We compare three pseudo-orbitals for the 3s electron of sodium that share the all-electron eigenvalue, the tail beyond 1.3 Å and the norm inside it. Only their inner shape, labelled by $b$, differs. The feet of the dotted lines in Fig. 1a show how far this freedom moves the density at the nucleus. Each ray has its own slope $\kappa$, the free-atom ratio of all-electron to pseudo density, so the circles meet the dashed line by construction.

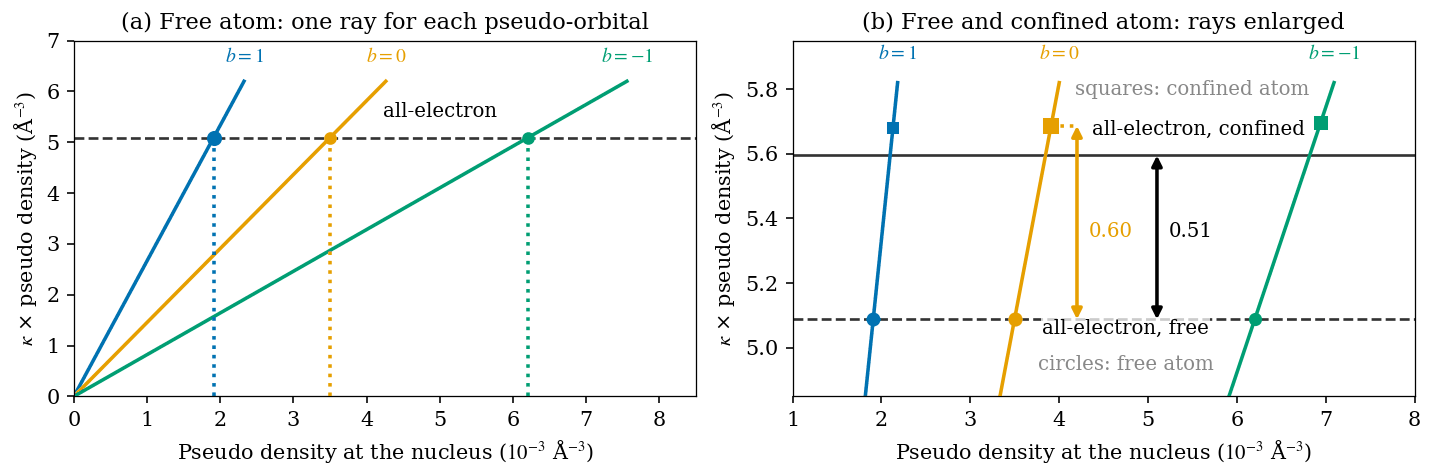

**Figure 1.** Rescaled against raw pseudo density at the sodium nucleus. (a) Free atom. (b) Enlargement, with the atom confined by $kr^2$, $k=0.05$ eV/Å$^2$, added to frozen potentials. Horizontal lines: all-electron 3s density. Arrows: increases on confinement, rescaled for $b=0$ (orange) and all-electron (black), in Å$^{-3}$. Non-relativistic, exchange-only local density theory; core polarisation is excluded.

Confinement tests whether $\kappa$ transfers. Each orbital climbs its own ray (Fig. 1b), and the squares arrive at nearly the same height, but on which side of the solid line? For $b=0$ the mismatch is $0.60-0.51=0.09$ Å$^{-3}$: under 2% of the density, yet $0.09/0.51\approx18\%$ of its change. Agreement among these smooth shapes therefore shows insensitivity to $b$, while the error they share remains.